Shot-noise angle limit of an optical lever with a split photodiode

What I want

A laser beam falls on a mirror that can tilt, and a photodiode cut into two halves reads the reflected spot. I want the tilt noise that photon counting puts on this readout. The target is

√S_α = (λ/(4√π w)) √(hν/(ηP)),

a one-sided amplitude spectral density in rad/√Hz. I first work at a finite distance z between mirror and photodiode and take the far field at the end, so that the condition for the far field comes out of the derivation.

Conventions and premises

α is the mechanical tilt of the mirror, in radians. The reflected beam turns by another angle, which I derive below. λ is the wavelength, k = 2π/λ, and ν = c/λ. The waist radius w is the radius at which the intensity has dropped to 1/e² of its value on the axis, so the field amplitude goes as exp(−r²/w²). P is the optical power that reaches the two halves of the photodiode together. η is the probability that a photon arriving there gives a photoelectron. Spectral densities are one-sided: the variance is their integral over f from 0 to ∞.

I assume the following.

(a) The beam meets the mirror at normal incidence with its waist on the mirror. The mirror is flat and extends beyond the beam, so I integrate over the whole plane.
(b) The metal coating has one reflection coefficient for the whole beam. It then multiplies the field by a constant, and its loss is already contained in P.
(c) Angles are small and propagation is paraxial.
(d) The photodiode has no gap, catches the whole spot and has the same η everywhere. Its dividing line is parallel to the tilt axis and passes through the spot centre at α = 0.
(e) Photons arrive as a Poisson process of constant rate P/(hν). The electronics add no noise, and the mirror moves little during the transit time of the light.

Step 1: the tilt becomes a phase ramp

I put the tilt axis along y and let z point along the reflected beam. I count α positive when the mirror normal leans towards +x. The surface height is then −αx to first order in α. Where the surface is lower by αx, the light travels down and back up, an extra path of 2αx. With the time factor exp(−iωt), a longer path adds positive phase, so the reflected field in the plane z = 0 is, up to a constant,

E(x, 0) = exp(−x²/w² + 2ikαx).

The factor exp(−y²/w²) is left out. Paraxial propagation acts on x and y separately and the tilt enters x alone, so the y-dependence integrates to a constant. If the tilt axis misses the beam centre by x₀, the ramp becomes 2kα(x − x₀). The added phase does not depend on x and drops out of the intensity.

Step 2: propagation to the photodiode

The Fresnel integral gives the field at distance z:

E(x, z) ∝ ∫ dx′ exp[−x′²/w² + 2ikαx′ + ik(x − x′)²/(2z)].

I expand the square. The term ikx²/(2z) has modulus one after exponentiation and leaves the intensity alone. The rest of the exponent is

−A x′² − ib x′, with A = 1/w² − ik/(2z) and b = k(x − 2αz)/z.

Since Re A > 0, the Gaussian integral converges:

∫ dx′ exp(−A x′² − ib x′) = √(π/A) exp[−(b/2)²/A].

The intensity is the squared modulus, so

|E(x, z)|² ∝ exp[−(b²/2) Re(1/A)].

For the real part I find

Re(1/A) = (1/w²) / (1/w⁴ + k²/(4z²)) = w² / (1 + z_R²/z²),

where z_R = kw²/2 = πw²/λ is the Rayleigh length. Inserting b and comparing with exp(−2(x − d)²/W²) gives

d = 2αz,
W = (λz/(πw)) √(1 + z_R²/z²).

The spot is a Gaussian of 1/e² radius W whose centre has moved by 2αz. The beam therefore turns by 2α. Tilting the mirror does not change the spot width within the premises.

It pays to express the width as an angle seen from the mirror:

Θ = W/z = θ₀ √(1 + z_R²/z²), with θ₀ = λ/(πw).

For z ≫ z_R this tends to θ₀, the far-field divergence half-angle.

Step 3: the difference signal

The probability density for a photoelectron to appear at x is the normalised intensity,

p(x) = √(2/π) (1/W) exp(−2(x − d)²/W²).

The right half takes the fraction

q = ∫₀^∞ p(x) dx.

With t = √2 (x − d)/W the lower limit becomes −√2 d/W, and

q = (1/√π) ∫ exp(−t²) dt from −√2 d/W to ∞ = ½ [1 + erf(√2 d/W)].

The left half takes 1 − q. The normalised difference is

D(α) = q − (1 − q) = erf(√2 d/W) = erf(2√2 α/Θ).

The derivative of erf(u) is (2/√π) exp(−u²), so

dD/dα = (4√2/(√π Θ)) exp(−8α²/Θ²).

At the null, α = 0, the exponential is one and the slope equals the factor in front of it. One factor of two in this slope comes from the reflection, which turns the beam by 2α.

Step 4: the counting noise of the difference

Each photon gives a photoelectron with probability η, independently of the others. Such a random selection from a Poisson process is again a Poisson process, here with the rate

R = ηP/(hν).

I give each photoelectron a mark s = +1 if it appears on the right and s = −1 if it appears on the left. The mean of s is D, and s² = 1. In a time T there are N photoelectrons, with mean m = RT, and the counted difference is the sum M of their marks.

For fixed N, the square of the sum has N diagonal terms, each equal to 1, and N(N − 1) cross terms, each with mean D². Hence

⟨M²⟩ = ⟨N⟩ + ⟨N(N − 1)⟩ D².

For a Poisson variable ⟨N(N − 1)⟩ = m². The mean of M is mD, so

Var M = m + m²D² − m²D² = m = RT.

The variance does not depend on D. The two halves contribute noise in proportion to their own rates, and the sum of those rates stays at R wherever the spot sits. A moving mirror changes the mean difference, but it leaves this variance alone.

Now I turn the variance into a spectral density. Marks in separate time intervals are independent, so the fluctuation of the difference rate has no correlation between different times. Its spectrum is flat, with some one-sided level S_M. Averaging over T multiplies a spectrum by [sin(πfT)/(πfT)]². The variance of the averaged rate is therefore

S_M ∫₀^∞ [sin(πfT)/(πfT)]² df = S_M/(2T),

where I used ∫₀^∞ (sin u/u)² du = π/2. The counting result for the same quantity is Var M/T² = R/T. Equating the two gives

S_M = 2R.

Multiplying the rate by the elementary charge e turns this into the current noise 2e²R = 2eI, where I = eR is the sum of the two photocurrents. This is the shot-noise formula for the total current, although the measured signal is the difference.

Step 5: referring the noise to the mirror angle

Near the null, the mean difference rate is R (dD/dα) α. I divide the noise by the square of this response:

S_α = 2R / (4√2 R/(√π Θ))² = 2πΘ²/(32R) = πΘ²/(16R).

The amplitude density is √S_α = √π Θ/(4√R). With Θ and R written out,

√S_α = (λ/(4√π w)) √(hν/(ηP)) √(1 + z_R²/z²).

For z ≫ z_R the last root tends to one, and the target follows:

√S_α = (λ/(4√π w)) √(hν/(ηP)).

This is noise in the mechanical tilt α. For the direction of the reflected beam, 2α, the amplitude density is twice as large.

Since hν = hc/λ, I can also write the far-field result as

√S_α = (1/(4√π w)) √(hcλ/(ηP)).

At fixed power, waist and η the far-field noise grows as √λ. A longer wavelength widens the spot in proportion to λ, but the same power then brings more photons, and this takes back a factor √λ.

Step 6: what follows for a mirror that scans

Away from the null. Suppose the mirror stands at a mean tilt α₀ and I read small changes about it. The noise of the difference is still 2R, while the slope has dropped by exp(−8α₀²/Θ²). The amplitude density of the angle noise is then

√S_α(α₀) = √S_α(0) exp(8α₀²/Θ²).

It has doubled at α₀ = Θ √(ln 2/8). For a scanning mirror, this sets the part of the swing over which a fixed split photodiode reads the angle near its best noise.

Choice of the waist at a fixed distance. The far-field formula falls as 1/w, which suggests an ever wider beam. But z_R grows as w², so at fixed z a wider beam leaves the far field. The full expression shows the turning point:

Θ² = λ²/(π²w²) + w²/z².

Setting the derivative with respect to w² to zero gives w⁴ = λ²z²/π², or w² = λz/π. There z_R = z, both terms are equal, and Θ² = 2λ/(πz). The smallest noise at this distance, with free propagation and the waist on the mirror, is

√S_α = √(λhν/(8ηPz)).

The second derivative of Θ² with respect to w² is positive, so this is a minimum.

Step 7: how much the split throws away

The split photodiode records the side on which a photoelectron appears and discards its exact position. To see the cost, I compute the Fisher information about α that the position of one photoelectron carries:

J = ∫ (∂p/∂α)²/p dx.

The tilt enters p through d = 2αz, so ∂p/∂α = p · 8z(x − d)/W². The mean of (x − d)² is W²/4 under p. Therefore

J = (64z²/W⁴)(W²/4) = 16z²/W² = 16/Θ².

The positions are independent and the number of photoelectrons does not depend on α, so a time T yields the information 16RT/Θ². The Cramér–Rao theorem then bounds the variance of any unbiased estimate of a constant α made from these positions:

Var α ≥ Θ²/(16RT).

The split photodiode, averaged over T near its null, has S_α/(2T) = πΘ²/(32RT). Its variance is π/2 times the bound, and its amplitude noise is √(π/2) = 1.25 times the corresponding limit. Near the null, the price of using two halves is this one factor, whatever the power, waist or distance.

Numerical illustration: an aluminium-coated scanning micromirror

I take a micromirror with an aluminium coating, read at 633 nm while it passes slowly through the null of the photodiode. The waist radius on the mirror is 0.1 mm, the photodiode stands 0.5 m away, and 1 mW reaches it. For the quantum efficiency I use an assumed value, η = 0.8. The coating enters through the power that arrives at the photodiode, so I need no further property of aluminium.

The photon energy is 1.96 eV, and the photoelectron rate is R = 2.55 × 10¹⁵ s⁻¹. This corresponds to a total photocurrent of 0.408 mA.

The Rayleigh length is 49.6 mm, shorter than the distance to the photodiode. The far-field half-angle is θ₀ = 0.00201 rad, and the spot radius on the photodiode is 1.01 mm. The far-field formula gives

√S_α = 1.77 × 10⁻¹¹ rad/√Hz.

The finite distance multiplies this by √(1 + z_R²/z²) = 1.0049, which gives 1.777 × 10⁻¹¹ rad/√Hz.

In a noise bandwidth of 1000 Hz the rms tilt noise is √(S_α B) = 5.62 × 10⁻¹⁰ rad. On the photodiode this equals a spot movement of 2z times the tilt, or 0.562 nm.

The amplitude noise has doubled when the mirror stands 5.96 × 10⁻⁴ rad from the null. If I keep the distance and the power but widen the waist to its best value √(λz/π) = 0.317 mm, the noise at the null falls to 7.88 × 10⁻¹² rad/√Hz. These noise values belong to the model with the assumed η, and they scale as 1/√η.

The full noise curve has its minimum at w = √(λz/π), marked by the vertical line. Plotted is √S_α at the null against the waist radius, from the full expression and from the far-field formula, with λ = 633 nm, z = 0.5 m, P = 1 mW and η = 0.8 held fixed. The two curves agree for narrow waists, but beyond the minimum the full noise rises again while the far-field formula keeps falling.

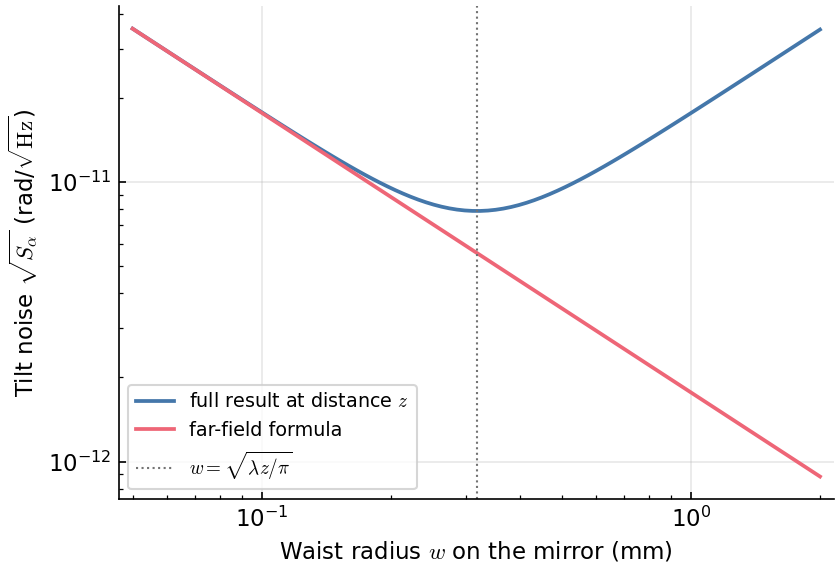

